# Suppression of bistability by nonlinear damping: the effect of stress memory

## Statement

A resonator with displacement $x$ obeys, per unit mass,

$$\ddot x+\gamma\dot x+\omega_0^2x+\alpha x^3+\eta x^2\dot x=F\cos\omega t, \tag{1}$$

with $\gamma>0$, $\eta\ge0$ and $\alpha\ne0$. The nonlinearity is taken to be weak: $\gamma$, the detuning $\delta=\omega-\omega_0$, and the amplitude-dependent changes of frequency and damping rate are all small compared with $\omega_0$. The results below are those of first-order averaging under this premise. The primary resonance is called bistable, or hysteretic, if some $F$ and $\omega$ admit two stable steady oscillations.

**Without memory.** No drive strength makes the resonance of (1) bistable if and only if

$$\eta\,\omega_0\ge\sqrt3\,|\alpha|. \tag{2}$$

**The assumption.** Equation (1) makes the nonlinear force a function of the present $x$ and $\dot x$. In a viscoelastic bridge this force comes from the stretching stress, which also depends on earlier strain.

**With memory.** Let the bridge be a standard linear solid with relaxed modulus $E_0$, unrelaxed modulus $E_\infty=(1+r)E_0$, $r>0$, and stress relaxation time $\tau$. Let the small rates listed above be small compared with $1/\tau$ as well. Then $\alpha>0$, the damping coefficient for slow motion is $\eta=2r\tau\alpha$, and with $s=2\omega_0\tau$ condition (2) is replaced by

$$s<\sqrt3\quad\text{and}\quad\frac{\eta\,\omega_0}{\alpha}\ge\frac{3(1+s^2)}{\sqrt3-s}=\sqrt3+s+\frac{4}{\sqrt3}s^2+O(s^3). \tag{3}$$

The first correction thus raises the threshold by the fraction $s/\sqrt3$. Whatever the relaxation time, (3) cannot be met unless

$$E_\infty\ge7E_0. \tag{4}$$

## Where the assumption enters

Model the bridge as a taut string of length $L$, density $\rho$ and static stress $\sigma_0$, with fixed ends, small slopes, no bending stiffness and a tension uniform along its length. With a linear drag and a load shaped like the fundamental mode, the deflection $w(z,t)$ obeys

$$\rho\,(w_{tt}+\gamma w_t)=(\sigma_0+\sigma)\,w_{zz}+\rho F\sin qz\,\cos\omega t,\qquad q=\pi/L.$$

The shape $w=x(t)\sin qz$ satisfies this equation and stretches the bridge by the strain

$$\varepsilon=\frac1{2L}\int_0^L w_z^2\,dz=\frac{q^2x^2}{4}.$$

The standard linear solid is a spring $E_0$ in parallel with a Maxwell arm, which is a spring $rE_0$ in series with a dashpot of viscosity $rE_0\tau$. Write the added stress as $\sigma=E_0q^2(x^2+y)/4$, where $y$ represents the stress in the arm. Then

$$\ddot x+\gamma\dot x+\omega_0^2x+\alpha x\,(x^2+y)=F\cos\omega t,\qquad y+\tau\dot y=r\tau\,\frac{d(x^2)}{dt}, \tag{5}$$

with $\omega_0^2=\sigma_0q^2/\rho$ and $\alpha=E_0q^4/(4\rho)$.

The assumption of no memory is the omission of $\tau\dot y$. It gives $y=2r\tau x\dot x$ and turns (5) into (1) with $\eta=2r\tau\alpha$. The bridge is stretched twice per cycle, so $y$ oscillates at $2\omega$, and the omitted term has $2\omega\tau\simeq s$ times the amplitude of $y$.

## Proof

### The envelope equation

Put $x=\mathrm{Re}(Ae^{i\omega t})=a\cos\theta$, with slowly varying $A$, $a=|A|$ and $\theta=\omega t+\arg A$. Then $x^2=\tfrac12a^2(1+\cos2\theta)$. Since the envelope changes little during a time $\tau$, the mean part leaves the arm relaxed, and the oscillating part gives

$$y=\frac{a^2}{2}\,(p\cos2\theta-m\sin2\theta),\qquad p=\frac{rs^2}{1+s^2},\qquad m=\frac{rs}{1+s^2}.$$

The component of the force $\alpha x(x^2+y)$ at the drive frequency is

$$\tfrac14\alpha a^3\,[(3+p)\cos\theta-m\sin\theta].$$

Insert this in (5), drop $\ddot A$ and $\gamma\dot A$, and use $\omega^2-\omega_0^2\simeq2\omega_0\delta$. With $g=\gamma/2$ the result is

$$\dot A=-(g+d\,|A|^2)A-i(\delta-k|A|^2)A-\frac{iF}{2\omega_0}, \tag{6}$$

$$k=\frac{\alpha(3+p)}{8\omega_0},\qquad d=\frac{\alpha m}{8\omega_0}. \tag{7}$$

The same projection applied to (1) gives (6) with $k=3\alpha/(8\omega_0)$ and $d=\eta/8$.

### The condition for bistability

Steady states of (6) have $u=a^2$ given by

$$G(u)\equiv u\,[(\delta-ku)^2+(g+du)^2]=\frac{F^2}{4\omega_0^2}.$$

The Jacobian of the flow in the plane of $A$ has determinant $G'(u)$ and trace $-2g-4du<0$. A steady state is therefore stable where $G'>0$ and a saddle where $G'<0$, and by Bendixson's criterion the envelope has no periodic orbit. If $G$ increases for all $u>0$, each drive has one steady state. If $G'$ has two distinct positive roots, a range of drives has three steady states, of which the outer two are stable.

Reversing the signs of both $k$ and $\delta$ leaves $G$ unchanged, so take $k>0$. With $P=k\delta-gd$ and $R=kg+d\delta$,

$$G'(u)=3(k^2+d^2)u^2-4Pu+\delta^2+g^2,\qquad (k^2+d^2)(\delta^2+g^2)=P^2+R^2.$$

Two distinct positive roots exist when $P>0$ and $4P^2>3(P^2+R^2)$. Now $P>0$ implies $\delta>0$ and $R>0$, so the two requirements reduce to $\delta>0$ and $P>\sqrt3R$, that is,

$$\delta\,(k-\sqrt3\,d)>g\,(d+\sqrt3\,k).$$

A positive detuning can satisfy this if and only if $k>\sqrt3\,d$. Bistability is thus absent precisely when

$$\sqrt3\,d\ge|k|. \tag{8}$$

Otherwise it sets in where the two roots merge, at $u=2P/[3(k^2+d^2)]$. For $k>0$ the detuning and amplitude at this onset are

$$\delta_c=\frac{g\,(d+\sqrt3\,k)}{k-\sqrt3\,d},\qquad a_c^2=\frac{\gamma}{\sqrt3\,(k-\sqrt3\,d)}. \tag{9}$$

With the coefficients of (1), condition (8) is (2).

### The correction

With the coefficients (7), condition (8) reads $\sqrt3\,m-p\ge3$, or

$$rs\,(\sqrt3-s)\ge3(1+s^2).$$

This fails for $s\ge\sqrt3$. For smaller $s$, division by $\sqrt3-s$ and the identity $rs=\eta\omega_0/\alpha$ give (3).

The origin of the first correction appears when (7) is expanded at fixed $\eta$:

$$k=\frac{3\alpha}{8\omega_0}+\frac{\eta s}{8}+O(s^3),\qquad d=\frac\eta8+O(s^2).$$

To first order, the lag of the viscous stress leaves the damping unchanged and adds a hardening force, which further damping must offset.

### The bound on the moduli

For every $s$,

$$\frac12-\frac{\sqrt3\,s-s^2}{1+s^2}=\frac{(\sqrt3\,s-1)^2}{2(1+s^2)}\ge0.$$

Hence $\sqrt3\,m-p\le r/2$, and suppression requires $r\ge6$, which is (4). The limiting value $r=6$ suffices at $s=1/\sqrt3$.

For several parallel arms with strengths $r_j>0$, each satisfying the premise on its relaxation time, $p$ and $m$ are sums over the arms. The inequality applies term by term and $E_\infty=E_0(1+\sum_jr_j)$, so (4) holds for such a spectrum too.

## Size in a model bridge

Consider a bridge made of a hypothetical standard linear solid. All its parameters are assumed, and the results belong to the model: $L$ = 200 µm, $\rho$ = 1200 kg/m³, $\sigma_0$ = 4 MPa, $E_0$ = 300 MPa and $\omega_0/\gamma$ = 500. These give $\omega_0/2\pi$ = 144 kHz and $\alpha$ = 3.81 × 10²¹ m⁻² s⁻².

The table lists four assumed pairs of $r$ and $\tau$. The onset amplitudes follow from (9), with and without memory at the same $\eta=2r\tau\alpha$. Without memory the threshold for $\eta\omega_0/\alpha$ is $\sqrt3$ = 1.73 in every case.

| Case | $r$ | $\tau$ (ns) | $s$ | $\eta\omega_0/\alpha$ | Threshold (3) | $a_c$ without memory (µm) | $a_c$ with memory (µm) |
|---|---|---|---|---|---|---|---|
| A | 1 | 100 | 0.181 | 0.181 | 2.00 | 0.862 | 0.856 |
| B | 1 | 2000 | 3.63 | 3.63 | unattainable | no onset | 0.757 |
| C | 10 | 100 | 0.181 | 1.81 | 2.00 | no onset | 2.68 |
| D | 10 | 300 | 0.544 | 5.44 | 3.27 | no onset | no onset |

At the three onsets with memory, the largest of the rates $\gamma$, $\delta_c$, $ka_c^2$ and $da_c^2$ is at most 0.027 times the smaller of $\omega_0$ and $1/\tau$, in keeping with the premises.

For $\tau$ = 100 ns the first correction raises the threshold by 10.5 %, and the full expression (3) raises it by 15.4 %. For $\tau$ = 300 ns the corresponding figures are 31.4 % and 89.0 %.

Case A lies below both thresholds, and memory lowers its onset amplitude by 0.77 %. Case D lies above both and is free of bistability. In cases B and C, memory reverses the prediction of (2). Case C satisfies (2) but falls short of even the first-order threshold $\sqrt3+s$ = 1.91. Case B exceeds the threshold of (2) by a factor of 2.09, yet it is bistable because $s>\sqrt3$. Its modulus ratio $E_\infty/E_0$ = 2 violates (4), so no choice of relaxation time suppresses its bistability.

The value of $\eta\omega_0/\alpha$ needed to suppress bistability is plotted against $s$: the full threshold (3) starts at the memoryless value $\sqrt3$ and rises increasingly above the first-order form $\sqrt3+s$. A material of fixed $r$ lies on the line $\eta\omega_0/\alpha=rs$, and the line for $r=6$ just touches the threshold at $s=1/\sqrt3$, which is the bound (4). Case A lies below the thresholds with and without memory, C between them and D above both, while B, at $s$ = 3.63, is beyond the plotted range.

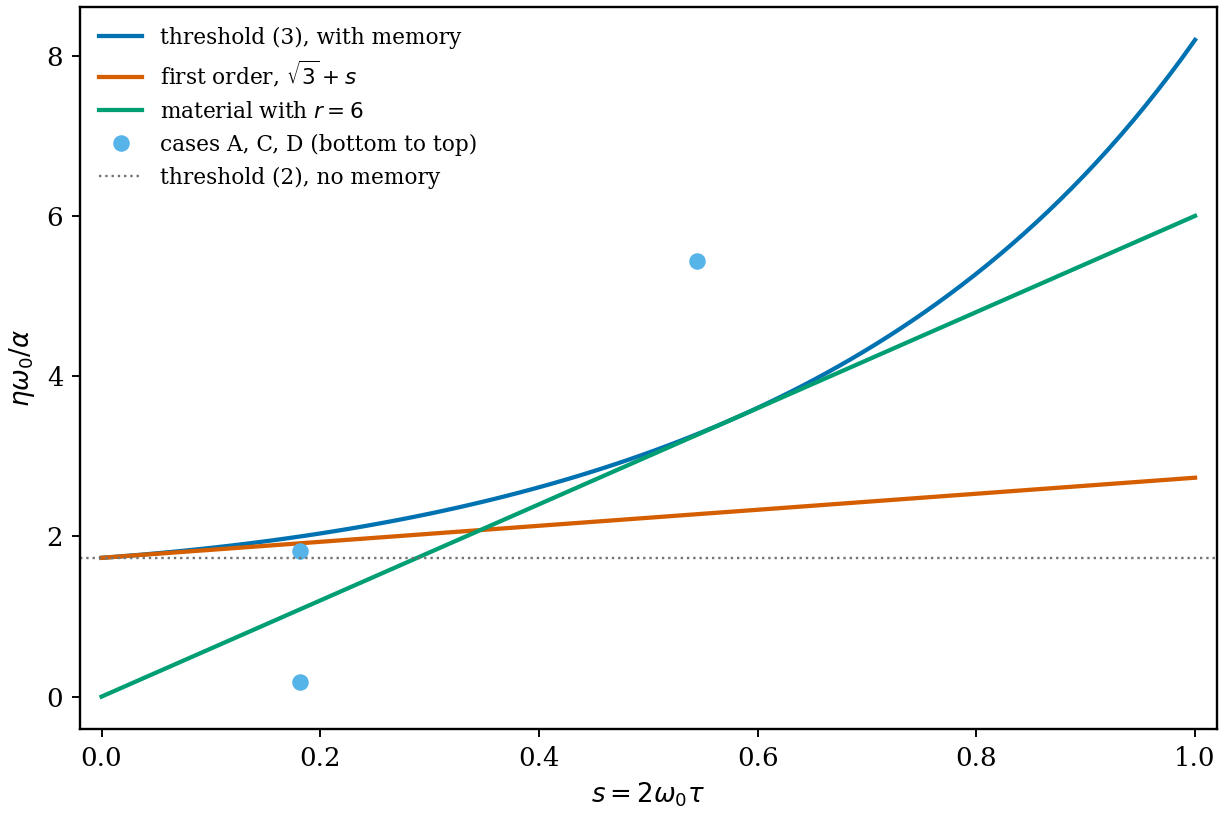

